# Why does the Lieb–Oxford bound fix κ in PBE exchange, and where does B88 break the same ceiling?

**Question.** The PBE exchange enhancement factor is

$$F_x(s)=1+\kappa-\frac{\kappa}{1+\mu s^2/\kappa},$$

with $\kappa$ = 0.804, a number said to come from the Lieb–Oxford bound. How does it follow, and why does spin polarisation enter? I would also like to see what happens when $s$, $\kappa$, $\mu$ and the polarisation are small or large. Finally, B88 has no such ceiling: at what reduced gradient does it cross $F_x$ = 1.804, and does it then violate the bound?

---

**Answer.** The ceiling is the Lieb–Oxford constant divided by the exchange constant of a fully polarised uniform gas. B88 crosses it at $s$ = 3.17, where $s$ is the argument of $F_x$. That crossing breaks a *pointwise* condition. The integrated bound can still hold, as an explicit density below shows.

I use Hartree atomic units, $n=n_\uparrow+n_\downarrow$ and $\zeta=(n_\uparrow-n_\downarrow)/n$.

## Dimensional analysis

At fixed density, the Kohn–Sham orbitals minimise the kinetic energy. The factor $\hbar^2/m$ multiplies that energy and does not affect the minimiser. The exchange energy of the resulting determinant is proportional to $e^2/4\pi\varepsilon_0$, so its density functional contains no Bohr radius.

An integral $\int n^p\,d^3r$ has dimension length$^{3-3p}$. An energy divided by $e^2/4\pi\varepsilon_0$ has dimension length$^{-1}$, hence $p=4/3$. Similarly, $|\nabla n|/n^q$ is dimensionless for $q=4/3$. A GGA for an unpolarised density therefore has the form

$$E_x[n]=-A\int n^{4/3}F_x(s)\,d^3r,\qquad s=\frac{|\nabla n|}{2(3\pi^2)^{1/3}n^{4/3}},$$

where $A=\tfrac34(3/\pi)^{1/3}$ gives $F_x(0)=1$ for the uniform gas.

The Lieb–Oxford inequality has the same power of the density:

$$E_x\ge -C\int n^{4/3}\,d^3r,\qquad C=\;$$ 1.679.

It applies here because $E_x$ is the indirect Coulomb energy of a determinant. Both sides scale as $\gamma$ under $n(\mathbf r)\to\gamma^3n(\gamma\mathbf r)$, so the comparison reduces to pure numbers.

## From the bound to κ

Exchange obeys the spin-scaling relation

$$E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[2n_\uparrow]+\tfrac12E_x[2n_\downarrow].$$

Since $2n_{\uparrow,\downarrow}=n(1\pm\zeta)$, the integrand is

$$-A n^{4/3}\,\tfrac12\left[(1+\zeta)^{4/3}F_x(s_\uparrow)+(1-\zeta)^{4/3}F_x(s_\downarrow)\right],$$

where $s_\sigma$ is the reduced gradient of the doubled density $2n_\sigma$.

Now impose the bound locally: the integrand must be at least $-Cn^{4/3}$ at every point, for every polarisation and gradient. This is sufficient for the integrated bound. If $F_x\le1+\kappa$, the magnitude of the integrand is at most $A n^{4/3}(1+\kappa)\varphi(\zeta)$, with

$$\varphi(\zeta)=\tfrac12\left[(1+\zeta)^{4/3}+(1-\zeta)^{4/3}\right].$$

This function is even and convex, so its maximum is at $|\zeta|=1$, where $\varphi=2^{1/3}$. The strictest condition is

$$2^{1/3}F_x(s)\le C/A=\;$$ 2.273.

The PBE form rises towards $1+\kappa$ as $s\to\infty$. With $B=2^{1/3}A$ the condition becomes

$$\kappa\le\kappa_m=\frac{C}{B}-1=\;$$ 0.804.

The limit is linear in $C$, with slope $1/B$, and does not contain $\mu$. For $C<B$ no positive $\kappa$ would be allowed.

## Small and large polarisation

Suppose the polarisation were held at $\zeta$. The local condition would then allow $\kappa_m(\zeta)=C/[A\varphi(\zeta)]-1$. Expanding $\varphi$ at each end gives

$$\kappa_m(\zeta)=\frac CA\left(1-\tfrac29\zeta^2+\dots\right)-1\qquad(\zeta\to0),$$

$$\kappa_m(\zeta)=\frac CB\left(1+\tfrac23\eta-2^{-4/3}\eta^{4/3}+\dots\right)-1\qquad(\eta=1-\zeta\to0).$$

The value falls from 1.273 to 0.804. It passes the midpoint of the two at $\zeta$ = 0.700, which I take as the crossover.

## Small and large s, μ and κ in the PBE form

Apart from a prefactor $\kappa$, the three quantities enter through one ratio:

$$F_x-1=\kappa\,\frac{u}{1+u},\qquad u=\frac{\mu s^2}{\kappa}.$$

For $u\ll1$, expansion of the fraction gives

$$F_x=1+\mu s^2-\frac{\mu^2s^4}{\kappa}+\dots$$

This covers small $s$, small $\mu$ and large $\kappa$, with the other two quantities fixed. For $u\gg1$,

$$F_x=1+\kappa-\frac{\kappa^2}{\mu s^2}+\dots$$

which covers large $s$, large $\mu$ and small $\kappa$ at nonzero $s$. The regimes meet at $u=1$, where half of the final enhancement is reached:

$$s_c=\sqrt{\kappa/\mu}.$$

For $\mu$ = 0.2195 and $\kappa=\kappa_m$ this is $s_c$ = 1.91.

What if $\kappa$ exceeds $\kappa_m$? Setting $F_x=1+\kappa_m$ and solving for $s$ gives the point beyond which the local condition fails:

$$s_v=\sqrt{\frac{\kappa\,\kappa_m}{\mu(\kappa-\kappa_m)}}.$$

Its two limits are

- just above the ceiling, with $\delta=\kappa-\kappa_m\to0$: $s_v=\dfrac{\kappa_m}{\sqrt{\mu\delta}}\left(1+\dfrac{\delta}{2\kappa_m}+\dots\right)$;
- for $\kappa\to\infty$: $s_v=\sqrt{\dfrac{\kappa_m}{\mu}}\left(1+\dfrac{\kappa_m}{2\kappa}+\dots\right)$.

A small excess in $\kappa$ thus moves the violation to large gradients. The crossover is at $\delta=\kappa_m$, that is, $\kappa=2\kappa_m$. For a trial value $\kappa$ = 1.245, the formula gives $s_v$ = 3.22.

## B88: the two gradient regimes

B88 exchange is

$$E_x=-\sum_\sigma\int n_\sigma^{4/3}\left[B+\frac{\beta x_\sigma^2}{1+6\beta x_\sigma\operatorname{arsinh}x_\sigma}\right]d^3r,\qquad x_\sigma=\frac{|\nabla n_\sigma|}{n_\sigma^{4/3}},$$

with $\beta$ = 0.0042. Dividing by the uniform-gas term gives

$$F_x=1+\frac{\beta}{B}\,\frac{x^2}{1+6\beta x\operatorname{arsinh}x},\qquad x=2(6\pi^2)^{1/3}s.$$

For small $x$, $\operatorname{arsinh}x\approx x$, so

$$F_x=1+\frac{\beta}{B}\left(x^2-6\beta x^4+\dots\right).$$

The coefficient of $s^2$ is 0.274. For large $x$, put $L=\ln(2x)$:

$$F_x=1+\frac{x}{6BL}-\frac{1}{36\beta BL^2}+\dots$$

The leading growth is independent of $\beta$ and has no upper limit. The denominator changes character where $6\beta x\operatorname{arsinh}x=1$, at $s$ = 1.59.

The crossing of the ceiling is unique. The derivative of $x^2/(1+6\beta x\operatorname{arsinh}x)$ has the sign of

$$2x+6\beta x^2\left(\operatorname{arsinh}x-\frac{x}{\sqrt{1+x^2}}\right).$$

The bracket vanishes at $x=0$ and has derivative $x^2/(1+x^2)^{3/2}\ge0$, so $F_x$ rises for all $x>0$.

The reduced gradient $s$ is varied in the plot of both enhancement factors, with $\kappa=\kappa_m$ and $\mu$ = 0.2195 held fixed for PBE and $\beta$ = 0.0042 for B88. The PBE curve bends over and stays below the ceiling $1+\kappa_m$, while B88 crosses it at $s$ = 3.17 and keeps rising.

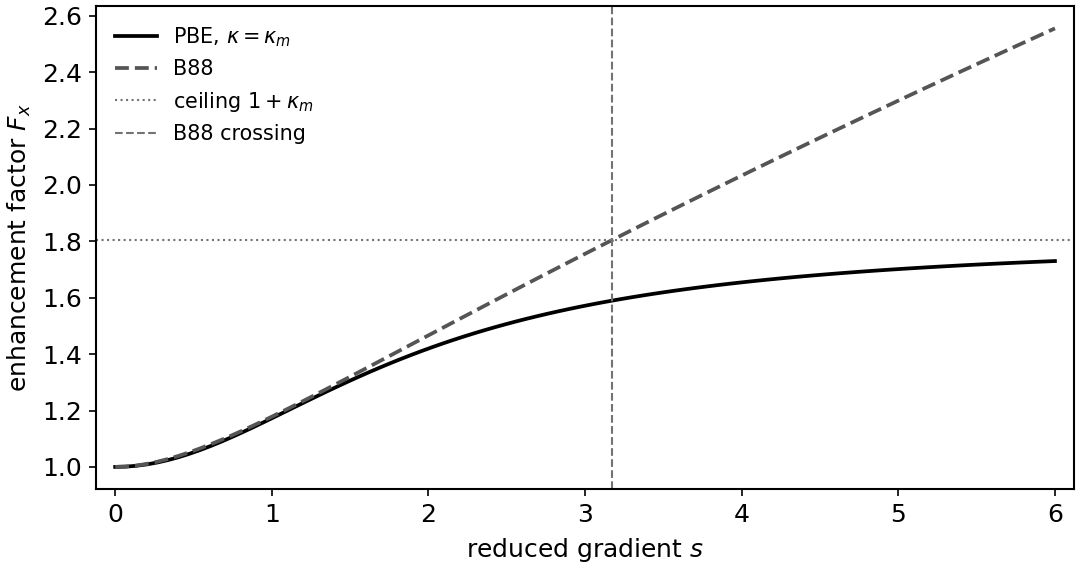

## Where the crossing lies

Setting $F_x=1+\kappa_m$ and writing $\Delta=\kappa_mB=C-B$ gives

$$x_*^2=\frac{\Delta}{\beta}+6\Delta\,x_*\operatorname{arsinh}x_*.$$

The root is $x_*$ = 24.7, or $s_*$ = 3.17. Its dependence on $\beta$ has two regimes.

**Small β.** The first term dominates. With $x_0=\sqrt{\Delta/\beta}$,

$$x_*=x_0\left(1+3\beta x_0\operatorname{arsinh}x_0+\dots\right).$$

**Large β.** The first term drops out, leaving $x_\infty=6\Delta\operatorname{arsinh}x_\infty$. This has one positive root because arsinh is concave for positive argument and $6\Delta$ = 4.49 exceeds 1. Linearising about it gives

$$x_*=x_\infty+\frac{\Delta}{\beta x_\infty\left(1-6\Delta/\sqrt{1+x_\infty^2}\right)}+\dots$$

The leading forms meet at $\beta_c=\Delta/x_\infty^2$ = 0.00316. The B88 value is 1.33 times this, so its crossing belongs to the crossover region. The leading forms alone give $s$ = 1.71 and $s$ = 1.97. Both lie below $s_*$, since each omits a positive term.

The bound constant $C$ enters through $\Delta$. As $C\to B$ from above, $\Delta\to0$ and

$$x_*=\sqrt{\Delta/\beta}\,(1+3\Delta+\dots).$$

For large $C$,

$$x_*=6\Delta\ln(2x_*)+\frac{1}{6\beta\ln(2x_*)}+\dots$$

Equating the two terms in the equation for $x_*^2$ again gives $6\beta x_*\operatorname{arsinh}x_*=1$, now as the crossover in $C$. It occurs at $\Delta=\beta x_*^2/2$, or $C$ = 1.25.

## Does crossing the ceiling violate the bound?

Take the one-electron density $n=(Z^3/\pi)e^{-2Zr}$, fully polarised. The argument of $F_x$ comes from $2n$:

$$s_\uparrow(r)=\frac{e^{2Zr/3}}{(6\pi)^{1/3}}.$$

It reaches $s_*$ at

$$Zr_*=\tfrac32\ln\left[(6\pi)^{1/3}s_*\right]=\;$$ 3.20

with $r_*$ in bohr. Beyond this radius B88 violates the local condition. The fraction of the electron there is

$$e^{-2Zr_*}\left(1+2Zr_*+2Z^2r_*^2\right)=\;$$ 0.0463.

The integrated bound instead compares the $n^{4/3}$-weighted mean of $F_x$ with $C/B$. With $t=Zr$,

$$\langle F_x\rangle=\frac{256}{27}\int_0^\infty t^2e^{-8t/3}F_x\,dt=\;$$ 1.156.

This is below 1.804, so the integrated bound holds for this density at every $Z$, despite the local violation in the tail.

## Numbers in one place

| Condition | Reduced gradient |
|---|---|
| PBE form at $\kappa_m$, half its final enhancement | 1.91 |
| PBE form with $\kappa$ = 1.245, crosses $1+\kappa_m$ | 3.22 |
| B88 crosses $1+\kappa_m$, argument of $F_x$ | 3.17 |
| Same B88 crossing, from the total density at $\zeta=1$ | 4.00 |
| B88 crosses the unpolarised ceiling $C/A$ | 4.90 |

The fourth row differs from the third by $2^{1/3}$ because doubling a density lowers its reduced gradient by that factor. The fifth row is the onset of local violation at $\zeta=0$ with equal spin gradients.